# Minimum draft angle for hinged demoulding

## Premises and conventions

An imprint template rests in a cured resist whose top surface is a plane. The template is opened by turning it about a fixed straight hinge that lies in this plane. Each point then stays in its own plane perpendicular to the hinge, so one such section is treated, and all lengths and angles are measured in it.

- The hinge is the origin. The coordinate $x$ is the horizontal distance from the hinge, and $z$ is the depth below the resist top, positive downward. Vectors are written as $(x,z)$.
- Template and resist are rigid, and the resist is at rest. The turning part of the template lies at $x\ge 0$. Its body lies at $z\le 0$, and it carries one protrusion, which lies at $x>0$ and reaches the depth $h$.
- In the closed position the protrusion fills its cavity without a gap, and resist fills the rest of the region $z>0$.
- The opening angle $\theta$ runs from $0$ to $\pi/2$ in the sense that lifts the template. The protrusion *clears* if none of its points enters the resist at any $\theta$. Touching is allowed.
- The *far wall* of the protrusion faces away from the hinge, and the *near wall* faces the hinge. The deepest point of a wall is its *foot*, and the point where it meets $z=0$ is its *mouth*. The distance $L$ is the horizontal distance from the hinge to the **foot of the far wall**.
- A draft angle is measured from the vertical and is positive when the protrusion narrows with depth. Draft angles are non-negative and smaller than $\pi/2$.

## Problem 1. The path of a template point

A template point starts at $(x,z)$. Find its position at the opening angle $\theta$ and its initial direction of motion. Determine during which part of the opening it lies below the resist top.

**Solution.** Write $x=r\cos\psi$ and $z=r\sin\psi$, where $r$ is the distance from the hinge and $\psi$ is the angle below the resist top as seen from the hinge. Opening keeps $r$ fixed and replaces $\psi$ by $\psi-\theta$:

$$
\begin{aligned}
x_\theta&=r\cos(\psi-\theta)=x\cos\theta+z\sin\theta,\\
z_\theta&=r\sin(\psi-\theta)=z\cos\theta-x\sin\theta .
\end{aligned}
\tag{1}
$$

The initial displacement per unit opening angle is

$$
\mathbf v=\left.\frac{d}{d\theta}(x_\theta,z_\theta)\right|_{\theta=0}=(z,\,-x). \tag{2}
$$

A point of the protrusion therefore rises at the rate $x$ and moves away from the hinge at the rate $z$. Its path starts at the angle $\psi=\arctan(z/x)$ to the vertical.

For such a point $0<\psi<\pi/2$. While $\theta<\psi$, its depth decreases steadily and its horizontal distance increases steadily. At $\theta=\psi$ it reaches the resist top at $x_\theta=r$, and for $\psi<\theta\le\pi/2$ it lies above the resist.

A point of the body has $-\pi/2\le\psi\le 0$. Then $\psi-\theta$ stays between $-\pi$ and $0$, so $z_\theta\le 0$ throughout. The body cannot enter the resist, and it remains to follow each point of the protrusion up to $\theta=\psi$.

## Problem 2. The first instant of opening

The protrusion has a flat bottom at depth $h$, a straight near wall with draft angle $\beta$ and a straight far wall with draft angle $\alpha$. Find which of these faces can move into the resist at the start, and derive a necessary condition for clearing.

**Solution.** Let $\mathbf n$ be the unit normal of a face, pointing from the template into the resist. A point of the face moves into the resist if $u=\mathbf v\cdot\mathbf n>0$.

On the bottom $\mathbf n=(0,1)$, so $u=-x<0$. The bottom lifts off.

On the near wall $\mathbf n=(-\cos\beta,\sin\beta)$, so

$$
u=-z\cos\beta-x\sin\beta .
$$

This is negative at every depth $z>0$, even for $\beta=0$. The near wall separates without any draft.

The far wall is the line

$$
x=X(z)=L+(h-z)\tan\alpha , \tag{3}
$$

with $\mathbf n=(\cos\alpha,\sin\alpha)$. Equations (2) and (3) give

$$
u(z)=z\cos\alpha-X(z)\sin\alpha
=h\cos\alpha-L\sin\alpha-\frac{h-z}{\cos\alpha}. \tag{4}
$$

The last term vanishes at the foot and lowers $u$ everywhere above it, so $u$ is largest at $z=h$. If $u(h)>0$, then by continuity a stretch of wall next to the foot moves into the resist. Clearing thus requires $h\cos\alpha-L\sin\alpha\le 0$, that is,

$$
\tan\alpha\ge\frac{h}{L}. \tag{5}
$$

## Problem 3. The whole rotation

Condition (5) was obtained at $\theta=0$. Consider now a more general cavity,

$$
N(z)\le x\le X(z),\qquad 0\le z\le h,
$$

whose near boundary $N(z)$ is positive and does not decrease with depth. Both boundaries consist of straight pieces. Horizontal ledges are allowed, and at the depth of a ledge the cavity has its wider extent.

(a) Find a necessary and sufficient condition for clearing through the whole rotation.

(b) Apply it to the straight far wall (3).

**Solution.** (a) By Problem 1, a point starting at $(x,z)$ passes once through each depth $z'$ with $0\le z'\le z$. Its distance from the hinge is conserved, so it is then at

$$
x'=\sqrt{x^2+z^2-z'^2}\;\ge\;x . \tag{6}
$$

It cannot cross the bottom, because $z'\le z\le h$. It cannot cross the near boundary, because

$$
x'\ge x\ge N(z)\ge N(z').
$$

The remaining requirement is $x'\le X(z')$. Among the points that start at depth $z$, the one on the far wall, $x=X(z)$, has the largest $x'$. For this point the requirement reads

$$
X(z)^2+z^2\le X(z')^2+z'^2\qquad\text{for all } z'\le z .
$$

Define $\rho(z)$ as the distance from the hinge to the far wall at depth $z$. The protrusion clears if and only if

$$
\rho(z)^2=X(z)^2+z^2\quad\text{does not increase with } z. \tag{7}
$$

(b) For the wall (3), $dX/dz=-\tan\alpha$, and therefore

$$
\frac{d(\rho^2)}{dz}=2\,[\,z-X(z)\tan\alpha\,]=\frac{2u(z)}{\cos\alpha}. \tag{8}
$$

This derivative has the sign of $u(z)$, which is largest at the foot. It is non-positive along the whole wall when (5) holds. Condition (5) is thus sufficient as well as necessary, and the minimum draft angle is

$$
\boxed{\;\alpha_0=\arctan\frac{h}{L}\;} \tag{9}
$$

The angle $\alpha_0$ is also the angle $\psi$ of the foot. At $\alpha=\alpha_0$ the wall normal points along the line from the hinge to the foot, so the wall is tangent to the circle on which the foot travels.

For a given draft $\alpha>0$, the same condition says that the hinge must be at least $h\cot\alpha$ from the foot, measured horizontally.

## Problem 4. Distance measured to the mouth

Let the position of a straight far wall be specified by the distance $M$ from the hinge to its mouth. Express the clearing condition through $M$, and decide whether the choice $\tan\alpha=h/M$ clears.

**Solution.** Equation (3) at $z=0$ gives $L=M-h\tan\alpha$. Condition (5) becomes

$$
(M-h\tan\alpha)\tan\alpha\ge h,
\qquad\text{or}\qquad
M\tan\alpha\ge h\,(1+\tan^2\alpha).
$$

Multiplication by $2\cos^2\alpha/M$ gives

$$
\sin 2\alpha\ge\frac{2h}{M}. \tag{10}
$$

For $M<2h$ no straight wall satisfies this condition. For $M\ge 2h$ the smallest draft angle is

$$
\alpha_M=\frac12\arcsin\frac{2h}{M}. \tag{11}
$$

The choice $\tan\alpha=h/M$ gives

$$
\sin2\alpha=\frac{2h/M}{1+h^2/M^2}<\frac{2h}{M},
$$

so it does not clear. The draft brings the foot closer to the hinge than the mouth, and the distance in (5) has to be that of the foot.

## Problem 5. A wall with too little draft

Let $0\le\alpha<\alpha_0$. Continue the rigid rotation formally, letting the template overlap the resist.

(a) Find the greatest distance by which the foot passes beyond the resist wall, measured along the wall normal.

(b) Find the smallest draft for which the foot arrives at the resist top within the cavity opening, and compare it with $\alpha_0$.

**Solution.** (a) The foot has the polar coordinates $\rho_f=\sqrt{L^2+h^2}$ and $\psi=\alpha_0$. By (1), the component of its position along $\mathbf n=(\cos\alpha,\sin\alpha)$ is $\rho_f\cos(\alpha_0-\theta-\alpha)$. It starts on the wall, so its distance beyond the wall is

$$
g(\theta)=\rho_f\,[\cos(\alpha_0-\alpha-\theta)-\cos(\alpha_0-\alpha)]. \tag{12}
$$

The first cosine reaches $1$ at $\theta=\alpha_0-\alpha$. The foot is then at the depth $\rho_f\sin\alpha$, which lies within the depth range of the wall. The greatest overlap of the foot is

$$
\delta=\rho_f\,[1-\cos(\alpha_0-\alpha)]
=\sqrt{L^2+h^2}-L\cos\alpha-h\sin\alpha . \tag{13}
$$

It falls to zero as $\alpha$ approaches $\alpha_0$, in agreement with (9). For a vertical wall,

$$
\delta=\sqrt{L^2+h^2}-L=\frac{h^2}{\sqrt{L^2+h^2}+L}. \tag{14}
$$

This is positive for every finite $L$, so a vertical far wall does not clear at any finite hinge distance.

(b) The foot reaches the resist top at $\theta=\alpha_0$, where

$$
g(\alpha_0)=\rho_f\,[\cos\alpha-\cos(\alpha_0-\alpha)].
$$

Both angles lie between $0$ and $\pi/2$, where the cosine decreases. Hence $g(\alpha_0)\le 0$ is equivalent to $\alpha\ge\alpha_0-\alpha$, or

$$
\alpha\ge\frac{\alpha_0}{2}.
$$

A comparison of the starting and leaving positions thus yields half the required angle. At $\alpha=\alpha_0/2$ the wall is the chord of the circular path of the foot, and the arc bulges into the resist between its ends. For $\alpha_0/2\le\alpha<\alpha_0$ the foot arrives within the opening, but it has passed through the resist on the way.

Three drafts that are too small are compared with the minimum draft $\alpha_0$ in the figure, which follows the distance $g(\theta)$ of (12) for $h=$ 300 nm and $L=$ 10 µm until the foot reaches the resist top at $\theta=\alpha_0=$ 1.72°. At $\alpha=\alpha_0/2$ the foot ends exactly on the wall, but it overlaps the resist by up to 1.12 nm on the way, and at $3\alpha_0/4$ a smaller overlap remains. Of the four curves, only the one for $\alpha_0$, which starts with zero slope, stays at $g\le 0$ throughout.

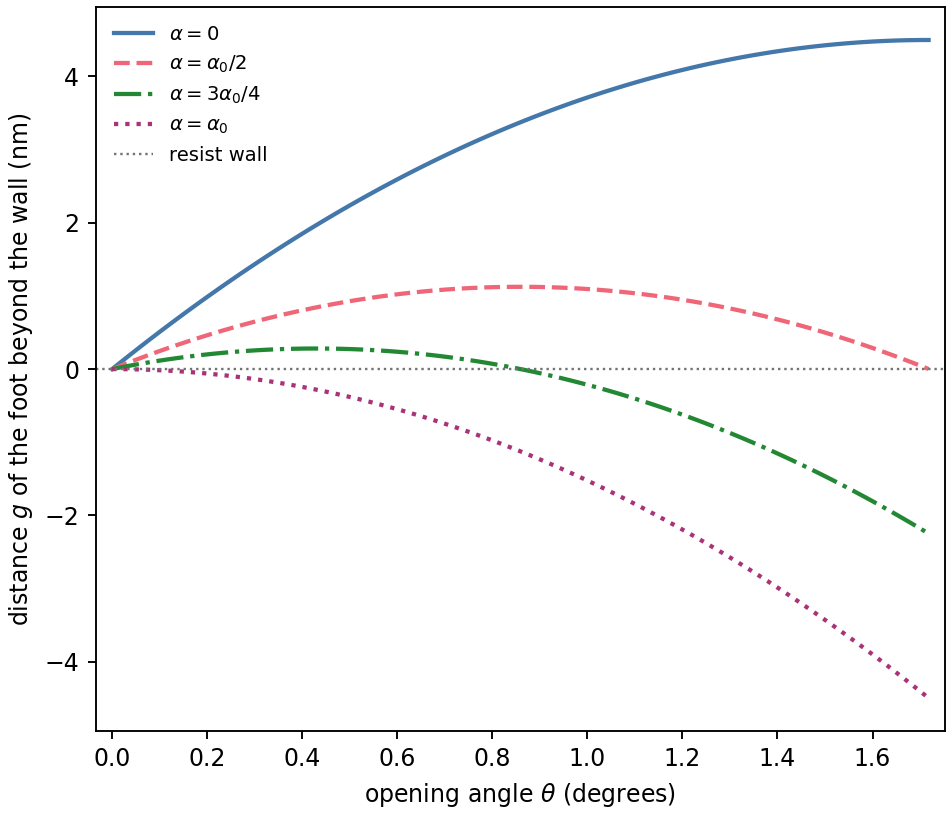

## Problem 6. A protrusion with two levels

A dual-level protrusion forms a line trench from the resist top to the depth $h_1$, and a via from $h_1$ to the total depth $h$. On the far side, the trench wall has the draft $\alpha_1$ and the via wall has the draft $\alpha_2$. A horizontal ledge of width $s\ge 0$ joins them at the depth $h_1$. The foot of the via wall lies at the distance $L$, and the near boundary satisfies the premise of Problem 3.

(a) Find the clearing conditions.

(b) Find the smallest draft that serves for both walls together.

(c) For vertical walls, find the greatest overlap of each foot with its own wall.

**Solution.** (a) The foot of the trench wall lies at

$$
L_1=L+(h-h_1)\tan\alpha_2+s, \tag{15}
$$

and the far boundary is

$$
X(z)=
\begin{cases}
L_1+(h_1-z)\tan\alpha_1, & 0\le z\le h_1,\\
L+(h-z)\tan\alpha_2, & h_1<z\le h .
\end{cases}
$$

Criterion (7) must hold on each straight piece and across the ledge. On passing downward across the ledge, $X$ drops by $s$ at fixed depth, so $\rho$ does not increase and no condition arises.

On each straight piece the derivative has the form (8) with the draft of that piece. It grows with depth and is largest at the foot of the piece. The two feet are at $(L_1,h_1)$ and $(L,h)$, so the protrusion clears if and only if

$$
\tan\alpha_1\ge\frac{h_1}{L_1}
\qquad\text{and}\qquad
\tan\alpha_2\ge\frac{h}{L}. \tag{16}
$$

The via condition contains the total relief $h$ and is independent of the via's own height $h-h_1$. This follows from (2): the sideways motion of a point is set by its depth below the plane of the hinge.

(b) Since $h_1<h$ and $L_1\ge L$, we have $h_1/L_1<h/L$. The via condition is the stronger one, and the smallest common draft is $\alpha_0$ of (9).

(c) The foot of a vertical via wall moves outward as it rises, and it stays beside the via wall until it reaches the depth $h_1$. Equation (6) with $z'=h_1$ gives its greatest overlap with that wall:

$$
\delta_2=\sqrt{L^2+h^2-h_1^2}-L . \tag{17}
$$

The foot of the trench wall starts at $(L+s,\,h_1)$ and stays beside its wall up to the resist top. Equation (14) gives

$$
\delta_1=\sqrt{(L+s)^2+h_1^2}-(L+s). \tag{18}
$$

## Problem 7. Two trial profiles for an interconnect template

A dual-level interconnect template has a total relief $h$ of 300 nm. The part that carries the protrusion turns rigidly about a local pivot in the resist-top plane, at a distance $L$ of 10 µm from the foot of the far via wall. For the model profile, take an assumed trench depth $h_1$ of 120 nm and an assumed ledge width $s$ of 40 nm.

(a) Find the overlaps for vertical walls.

(b) Test an assumed common draft of 1°. If it fails, find the greatest overlap of the offending foot and the pivot distance at which this draft would clear.

**Solution.** (a) Equation (17) gives an overlap of 3.78 nm at the via wall, and (18) gives 0.717 nm at the trench wall. The vertical profile does not clear.

By (14), the via foot has moved outward by 4.50 nm when it reaches the resist top. This is less than the ledge width, so the via foot does not reach the trench wall.

(b) The trial draft has $\tan\alpha=$ 0.0175. With this draft, (15) puts the trench foot at 10.04 µm. The two conditions (16) compare as follows.

| Wall | Depth of foot (nm) | Required tangent | Available tangent | Condition |
|---|---|---|---|---|
| Trench | 120 | 0.0119 | 0.0175 | met |
| Via | 300 | 0.0300 | 0.0175 | violated |

The overlap of the via foot peaks at the opening angle $\alpha_0-\alpha=$ 0.718°. The foot is then at the depth $\rho_f\sin\alpha=$ 175 nm. This is deeper than the ledge, so the foot is still beside the via wall and (13) applies. It gives $\delta=$ 0.786 nm.

By Problem 6(b), the trial profile clears when the pivot distance is at least $h\cot\alpha=$ 17.2 µm, which exceeds the given distance.

## Problem 8. The minimum draft of the interconnect template

Keep the relief, pivot, trench depth and ledge of Problem 7. Let the via have an assumed width $w$ of 60 nm at the depth of the ledge.

(a) Find the minimum draft of the via wall, and then that of the trench wall.

(b) Find the width at the bottom of the via, and check the position of the via foot as it passes the ledge.

(c) Find the minimum via draft if the given distance refers instead to the point where the extended via wall meets the resist top.

**Solution.** (a) From (16),

$$
\tan\alpha_2\ge\frac{h}{L},
$$

where $h/L=$ 0.0300. The minimum via draft is $\alpha_0=$ 1.72°. It depends on the given relief and pivot distance and on none of the assumed dimensions.

At this draft the via wall has the horizontal run $(h-h_1)\,h/L=$ 5.40 nm. Equation (15) gives $L_1=$ 10.05 µm, and the minimum draft of the model's trench wall is $\arctan(h_1/L_1)=$ 0.684°.

(b) The near wall needs no draft. If it is vertical, the bottom of the via has the width $w-(h-h_1)h/L=$ 54.6 nm. If both via walls receive the draft $\alpha_0$, the width is $w-2(h-h_1)h/L=$ 49.2 nm.

The path of the via foot does not depend on the draft. As it passes the depth of the ledge, the foot has moved outward by the 3.78 nm of (17). The drafted resist wall at that depth lies 5.40 nm outward of the starting position of the foot. The foot therefore leaves the via with a horizontal gap of 1.62 nm.

(c) The via condition involves the foot of the wall alone, so (11) applies to the extended wall with $M=$ 10 µm. It gives $\alpha_M=$ 1.720°, against $\alpha_0=$ 1.718° for the distance measured to the foot. The relative increase is 0.090 percent.

**Result.** A rigid dual-level template with 300 nm total relief, opened from rigid resist about a pivot in the resist-top plane 10 µm from the foot of the far via wall, needs a draft of at least **1.72°** on that wall. The same draft on the far trench wall lets the whole protrusion clear.